Dear colleague,

The free energy of your body-centred solid-on-solid W(001) surface at twice its roughening temperature follows from the six-vertex model at its free-fermion point. I derive the free energy of that model in Problems 1 to 5 and its line statistics in Problem 6. Problems 7 and 8 carry both over to the surface.

Take a square lattice of $M$ rows with $N$ vertices each, periodic in both directions, with $N$ even. Each edge is empty or carries one line, and lines run upwards or to the right. Call the occupations (0 or 1) of the left, bottom, top and right edges of a vertex $n_L,n_B,n_T,n_R$. The ice rule $n_L+n_B=n_T+n_R$ leaves six vertices, to which I give positive weights:

| Occupied edges | Weight |
|---|---|
| none, or all four | $a$ |
| bottom and top, or left and right | $b$ |
| left and top, or bottom and right (the corners) | $c$ |

The partition function $Z$ is the sum, over all allowed configurations, of the product of the vertex weights. The partition function per vertex, $\kappa$, is defined by

$$\ln\kappa=\lim_{N\to\infty}\lim_{M\to\infty}\frac{\ln Z}{MN}.$$

Number the sites of a row from 1 to $N$. The transfer matrix element $V_{XY}$ is the weight of one row, summed over its horizontal edges, when lines enter from below at the set of sites $Y$ and leave upwards at the set $X$. Then $Z=\mathrm{Tr}\,V^M$. By the ice rule, $X$ and $Y$ contain the same number $n$ of lines.

## Problem 1. One vertex as a determinant

Find the condition under which the six weights, divided by $a$, are the minors of a single $2\times2$ matrix. Count the empty minor as 1.

**Solution.** Regard the vertex as a map from its incoming edges, ordered (left, bottom), to its outgoing edges, ordered (top, right). Let columns label the incoming edge and rows the outgoing one. The four vertices with a single line then form the matrix

$$g=\frac1a\begin{pmatrix}c&b\\ b&c\end{pmatrix}.$$

The empty vertex has reduced weight 1, which is the empty minor. The vertex with two lines also has reduced weight 1, and this must equal $\det g=(c^2-b^2)/a^2$. The condition is therefore

$$a^2+b^2=c^2.\tag{1}$$

A two-particle amplitude that is the determinant of one-particle amplitudes is that of two non-interacting fermions, so (1) is called the free-fermion condition. I assume it from here through Problem 6.

## Problem 2. One row as a determinant

For $b<a$, show that $V_{XY}$ is proportional to a minor of an $N\times N$ matrix, and find that matrix.

**Solution.** First cut the row open at the horizontal edge between sites $N$ and 1. List the incoming edges as (horizontal, bottom 1, …, bottom $N$) and pass through the vertices from left to right. Vertex $j$ acts on places $j$ and $j+1$ of the list, replacing its left and bottom edges by its top and right edges. At the end the list reads (top 1, …, top $N$, horizontal).

Let $g_j$ be the unit matrix of size $N+1$ with $g$ inserted at these two places. Because the places are adjacent, the minors of $g_j$ are the reduced weights of vertex $j$ with no extra sign. By the Cauchy–Binet theorem, summing products of minors over the intermediate edges gives the minors of the product matrix. The open row therefore has as its weights $a^N$ times the minors of

$$g_N\cdots g_1=\begin{pmatrix}p&A\\ \rho^N&q^{\mathsf T}\end{pmatrix},\qquad \rho=\frac ba .$$

You can read off the entries by following a single line, which collects $c/a$ at each corner and $\rho$ at each straight passage:

$$p_j=\frac ca\,\rho^{\,j-1},\qquad q_l=\frac ca\,\rho^{\,N-l},$$

$$A_{jj}=\rho,\qquad A_{jl}=\frac{c^2}{a^2}\,\rho^{\,j-l-1}\ \ (j>l),\qquad A_{jl}=0\ \ (j<l).$$

Now close the row. The cut edge is either empty at both ends or occupied at both ends. Write $A_{XY}$ for the submatrix with rows $X$ and columns $Y$ in increasing order, and likewise $p_X$ and $q_Y$. The two cases add up to

$$V_{XY}=a^N\left[\det A_{XY}+\det\begin{pmatrix}p_X&A_{XY}\\ \rho^N&q_Y^{\mathsf T}\end{pmatrix}\right].$$

Put $\sigma=(-1)^{n-1}$. Moving the first column of the second determinant past the other $n$ columns gives a factor $-\sigma$. Expanding the resulting bordered determinant, with adj for the adjugate, gives

$$V_{XY}=a^N\left[(1-\sigma\rho^N)\det A_{XY}+\sigma\,q_Y^{\mathsf T}\,\mathrm{adj}(A_{XY})\,p_X\right].$$

The matrix determinant lemma, $\det(A+\mu\,pq^{\mathsf T})=\det A+\mu\,q^{\mathsf T}\mathrm{adj}(A)\,p$, joins the two terms:

$$V_{XY}=(a^N-\sigma b^N)\det t_{XY},\qquad t=A+\frac{\sigma\,pq^{\mathsf T}}{1-\sigma\rho^N}.\tag{2}$$

## Problem 3. The spectrum

Find all eigenvalues of $V$ in the sector with $n$ lines, and remove the restriction $b<a$.

**Solution.** Expand $1/(1-\sigma\rho^N)$ in (2) as a geometric series. The matrix $t$ then leaves a line in place with amplitude $\rho$, or moves it $m\ge1$ sites to the right with amplitude $(c/a)^2\rho^{m-1}$. It adds a factor $\sigma$ each time the line passes from site $N$ to site 1.

A plane wave $z^{-j}$ absorbs that factor if $z^N=\sigma$. These $N$ plane waves are therefore eigenvectors of $t$, with eigenvalues

$$\lambda(z)=\frac ba+\frac{c^2}{a^2}\sum_{m\ge1}\rho^{m-1}z^m=\frac{ab+(c^2-b^2)z}{a(a-bz)}=\frac{b+az}{a-bz},$$

where the last step uses (1).

By Cauchy–Binet again, the matrix of $n\times n$ minors of $t$ has as eigenvectors the Slater determinants of $n$ distinct plane waves. The eigenvalue is the product of the corresponding $\lambda(z)$. These determinants are mutually orthogonal, and there are $\binom Nn$ of them, so they span the sector.

The prefactor in (2) factorises over the same roots:

$$a^N-\sigma b^N=\prod_{z^N=\sigma}(a-bz).$$

It thus cancels every denominator. If $S$ is the set of the $n$ occupied roots, the eigenvalue of $V$ is

$$\Lambda_S=\prod_{z\in S}(b+az)\prod_{z\notin S}(a-bz),\qquad z^N=(-1)^{n-1}.\tag{3}$$

The eigenvectors do not depend on the weights. Corners occur in pairs in a closed row, so the entries of $V$ are polynomials in $a$, $b$ and $c^2=a^2+b^2$. The eigenvalue equation is then a polynomial identity in $a$ and $b$. Having been proved for $b<a$, it holds for all positive $a$ and $b$, including $a=b$.

## Problem 4. The infinite lattice

Select the dominant eigenvalue and write $\ln\kappa$ as a single integral.

**Solution.** The matrix $V$ has non-negative entries and a positive diagonal. By the Perron–Frobenius theorem, $(\mathrm{Tr}\,V^M)^{1/M}$ tends to the largest modulus among its eigenvalues. With $z=e^{ik}$ and $-\pi<k\le\pi$, the two factors available to each root in (3) satisfy

$$|b+az|^2=a^2+b^2+2ab\cos k,\qquad |a-bz|^2=a^2+b^2-2ab\cos k .$$

Occupying a root gives the larger factor when $\cos k>0$. No eigenvalue can exceed in modulus the product of the larger factors over its own set of roots.

For $n=N/2$ this bound is reached by the set $S_0$ with wave numbers

$$k_j=\frac{\pi(2j-n-1)}{N},\qquad j=1,\dots,n .$$

These satisfy $e^{ikN}=(-1)^{n-1}$ and are all the roots with $|k|<\pi/2$. No root of this sector lies at $|k|=\pi/2$, so the eigenvalue $\Lambda_0$ of $S_0$ exceeds all others of the sector in modulus. It is positive, because the factors at $k$ and $-k$ are complex conjugates and a factor at $k=0$ or $\pi$ equals $a+b$.

For either sign of $\sigma$, the logarithm of the bound divided by $N$ is a Riemann sum of the same continuous function. Both sums tend to the same integral, so the half-filled sector determines $\kappa$:

$$\ln\kappa=\frac1{2\pi}\int_{-\pi}^{\pi}\ln\max\left(|a-be^{ik}|,\,|b+ae^{ik}|\right)dk .\tag{4}$$

The square of the maximum is $a^2+b^2+2ab|\cos k|$, and the four quarters of the interval contribute equally. Hence

$$\ln\kappa=\frac1\pi\int_0^{\pi/2}\ln\left(a^2+b^2+2ab\cos k\right)dk .\tag{5}$$

## Problem 5. The double integral and the symmetric point

Turn (4) into a double integral over a full period in each variable. Then evaluate $\kappa$ at $a=b=1$, $c=\sqrt2$.

**Solution.** Jensen's formula states that for complex numbers $P$ and $Q$, not both zero,

$$\frac1{4\pi}\int_0^{2\pi}\ln\left|P-Qe^{i\theta}\right|^2d\theta=\ln\max(|P|,|Q|).$$

Take $P=a-be^{ik}$ and $Q=b+ae^{ik}$. Collecting the terms in $a$ and in $b$ gives

$$P-Qe^{i\theta}=-2e^{i(k+\theta)/2}\left[ia\sin\frac{k+\theta}2+b\cos\frac{k-\theta}2\right],$$

$$\left|P-Qe^{i\theta}\right|^2=2a^2+2b^2+2b^2\cos(k-\theta)-2a^2\cos(k+\theta).$$

Substitute $x=k-\theta$ and $y=k+\theta$. This map has Jacobian 2 and covers the torus of periods $2\pi$ twice, so it preserves the average of a periodic function. Inserting Jensen's formula in (4) therefore gives, for positive weights with $a^2+b^2=c^2$,

$$\boxed{\ln\kappa=\frac1{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\ln\left[2a^2+2b^2+2b^2\cos x-2a^2\cos y\right]dx\,dy}\tag{6}$$

The bracket vanishes quadratically at $x=\pi$, $y=0$, so the logarithmic singularity there is integrable.

At $a=b=1$ use the equivalent form (5), in which $\ln(2+2\cos k)=2\ln[2\cos(k/2)]$. The Fourier series

$$\ln\left(2\cos\frac k2\right)=\sum_{m\ge1}\frac{(-1)^{m+1}\cos mk}{m}$$

converges uniformly on $0\le k\le\pi/2$ and can be integrated term by term. The even terms integrate to zero, and the odd terms give Catalan's constant:

$$G=\sum_{j\ge0}\frac{(-1)^j}{(2j+1)^2}.$$

It follows that

$$\kappa(1,1,\sqrt2)=e^{2G/\pi}.\tag{7}$$

Numerically, $G$ = 0.915966 and $\kappa$ = 1.7916.

## Problem 6. Corners and line fluctuations

For $a=b$, $n=N/2$ and $M\to\infty$, find the fraction $\phi$ of vertices that are corners. Then, for $N\to\infty$, find the variance $D(r)$ of the number of lines on $r$ consecutive vertical edges of one row.

**Solution.** In the limit $M\to\infty$, averages are taken in the normalised Slater determinant $|0\rangle$ of $S_0$. Let $n_j$ be the occupation of the vertical edge at site $j$. As a one-particle operator, $n_j$ turns $|0\rangle$ into $\frac12|0\rangle$ plus the states in which one $k\in S_0$ is replaced by one $k'\notin S_0$. Each of these states has an amplitude of modulus $1/N$.

A vertex is a corner precisely when its bottom occupation $n_j$ differs from its top occupation $n_j'$. Thus

$$\phi=\langle(n_j-n_j')^2\rangle=1-2\langle n_jn_j'\rangle .$$

Insert the states just listed and take their eigenvalue ratios from (3) at $a=b$:

$$\langle n_jn_j'\rangle=\frac{\langle0|n_jVn_j|0\rangle}{\Lambda_0}=\frac14+\frac1{N^2}\sum_{k\in S_0}\frac{1-e^{ik}}{1+e^{ik}}\sum_{k'\notin S_0}\frac{1+e^{ik'}}{1-e^{ik'}} .$$

The terms of the first sum equal $-i\tan(k/2)$ and cancel between $k$ and $-k$. The second sum is finite because $k'\neq0$. Therefore

$$\phi=\tfrac12 .\tag{8}$$

For two edges of the same row at separation $0<m<N$, the same intermediate states give

$$\langle n_jn_{j+m}\rangle-\frac14=\frac1{N^2}\sum_{k\in S_0}\sum_{k'\notin S_0}e^{i(k-k')m}=-\frac{\sin^2(\pi m/2)}{N^2\sin^2(\pi m/N)} .$$

Here I used that $e^{-ik'm}$ sums to zero over all roots, and then summed the geometric series over $S_0$. As $N\to\infty$, this correlation tends to $-1/(\pi m)^2$ for odd $m$, and it is zero for even $m$.

Each edge has variance $1/4$, and $r$ consecutive edges contain $r-m$ pairs at separation $m$. Hence

$$D(r)=\frac r4-\frac2{\pi^2}\sum_{\substack{m<r\\ m\ \mathrm{odd}}}\frac{r-m}{m^2}.\tag{9}$$

The sum of $1/m^2$ over all positive odd $m$ is $\pi^2/8$, so (9) can be rearranged as

$$D(r)=\frac2{\pi^2}\Bigg[\,r\sum_{\substack{m\ge r\\ m\ \mathrm{odd}}}\frac1{m^2}+\sum_{\substack{m<r\\ m\ \mathrm{odd}}}\frac1m\Bigg].$$

For large $r$ the first term in the bracket tends to $1/2$. The second is the harmonic sum up to $r$ minus half the harmonic sum up to $r/2$, apart from a vanishing remainder. It approaches $\frac12(\ln2r+\gamma)$, where $\gamma$ is Euler's constant. Thus

$$D(r)=\frac{\ln 2r+\gamma+1}{\pi^2}+o(1),\qquad r\to\infty .\tag{10}$$

## Problem 7. From the surface to the vertices

Model your W(001) surface as the top of a body-centred cubic crystal with cube edge $d$, without vacancies or overhangs. Its atomic columns project onto a square lattice of spacing $d/\sqrt2$ with axes along $\langle110\rangle$, so each column occupies the area $d^2/2$.

Measure the column heights $h$ in units of $d/2$, and require neighbouring columns to differ by $\pm1$. Two columns across the diagonal of a plaquette lie a distance $d$ apart along $\langle100\rangle$. Let such a pair cost an energy $\varepsilon>0$ if its heights differ, and nothing otherwise. The flat surface then has zero energy.

Map this model onto the six-vertex model, and find the temperature at which (1) holds.

**Solution.** Put a vertex at the centre of each plaquette, so that there is one vertex per column and each edge separates two neighbouring columns. Draw a line on a vertical edge if the height rises across it from left to right. Draw a line on a horizontal edge if the height rises across it from top to bottom.

Label the four columns around a vertex by compass directions. Going from NW to SE by way of SW, or by way of NE, gives

$$h_{SE}-h_{NW}=2(n_L+n_B-1)=2(n_T+n_R-1).$$

This is the ice rule. Conversely, a line configuration that obeys the ice rule fixes the heights up to a common shift. Across the other diagonal,

$$h_{NE}-h_{SW}=2(n_T-n_L).$$

At a corner both differences vanish. At a vertex of type $a$ the first is $\pm2$ and the second is zero, and at a vertex of type $b$ the reverse holds. Each diagonal pair belongs to one plaquette, so at temperature $T$

$$a=b=e^{-\varepsilon/k_BT},\qquad c=1 .$$

I take the heights to be periodic along the rows, which selects $n=N/2$, and leave the net height offset in the other direction free. When (1) holds, Problem 4 shows that this sector has the same $\kappa$ as the full model.

Lieb's solution of the six-vertex model with $a=b$ (the F model) places its phase transition at $c=2a$. The ordered phase, $c>2a$, is the flat surface, so this transition defines the roughening temperature $T_R$:

$$k_BT_R=\frac{\varepsilon}{\ln2},\qquad a=b=2^{-T_R/T}.$$

Condition (1) now reads $2\cdot2^{-2T_R/T}=1$. Its single solution is $T=2T_R$, where $a=b=1/\sqrt2$ and $c=1$.

## Problem 8. The surface at twice its roughening temperature

Take the assumed parameters $\varepsilon$ = 50 meV and $d$ = 0.3 nm, so that the numbers below belong to this model of the surface. At $T=2T_R$, find the free energy, energy and entropy relative to the flat surface. Find also the root-mean-square height difference between two columns $r$ = 100 spacings apart along $\langle110\rangle$.

**Solution.** The model has $T_R$ = 837.1 K, and the free-fermion point lies at $T$ = 1674 K.

Multiplying all three weights by a common factor multiplies $\kappa$ by that factor. The weights of Problem 7 are those of (7) divided by $\sqrt2$, so (6) takes the value given by $\kappa=e^{2G/\pi}/\sqrt2$ = 1.2669. With $k_BT=2\varepsilon/\ln2$, the free energy per column is

$$f=-k_BT\left(\frac{2G}\pi-\frac{\ln2}2\right)=-\varepsilon\left(\frac{4G}{\pi\ln2}-1\right).$$

By (8), half of the plaquettes are corners and cost nothing, while the other half cost $\varepsilon$ each. The energy and entropy per column are therefore

$$u=\frac\varepsilon2,\qquad s=\frac{u-f}T=k_B\left(\frac{2G}\pi-\frac{\ln2}4\right).$$

Dividing by the area $d^2/2$ gives the values per unit area:

| Relative to the flat surface | Per column | Per unit area |
|---|---|---|
| Free energy | −34.1 meV | −0.122 J/m² |
| Energy | 25 meV | 0.0890 J/m² |
| Entropy | 0.410 $k_B$ | 1.26 × 10⁻⁴ J/(m² K) |

Along a row, the height changes by $2n_j-1$ across each vertical edge. The change over $r$ spacings thus has mean zero and variance $4D(r)$. For the physical height $\zeta=hd/2$, equation (10) gives

$$\left\langle(\zeta_r-\zeta_0)^2\right\rangle=d^2D(r)=\frac{d^2}{\pi^2}\left(\ln2r+\gamma+1\right)+o(1).$$

The mean-square height difference grows without bound, so the model surface is rough at $2T_R$. At large separations it gains $d^2\ln10/\pi^2$ = 0.0210 nm² for each tenfold increase in distance. Your two columns lie $rd/\sqrt2$ = 21.2 nm apart, and the finite sum (9) gives $D$ = 0.697. Their root-mean-square height difference is $d\sqrt D$ = 0.250 nm.

The step from the finite sum (9) to the logarithmic law (10) is accurate long before $r$ is this large. The figure shows the mean-square height difference $d^2D(r)$ at $T=2T_R$ for $d$ = 0.3 nm, with (9) as points at selected whole numbers $r$ and (10) as a straight line over the logarithmic axis. The line falls visibly short of the exact value $d^2/4$ for neighbouring columns, but from $r=2$ onwards the points follow it closely.

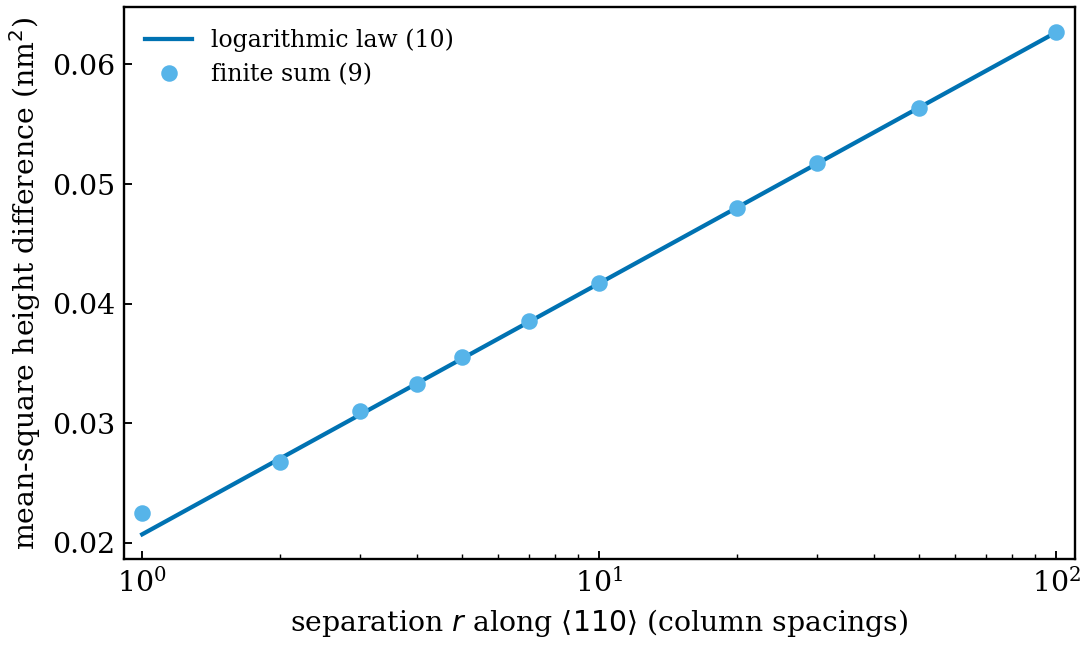

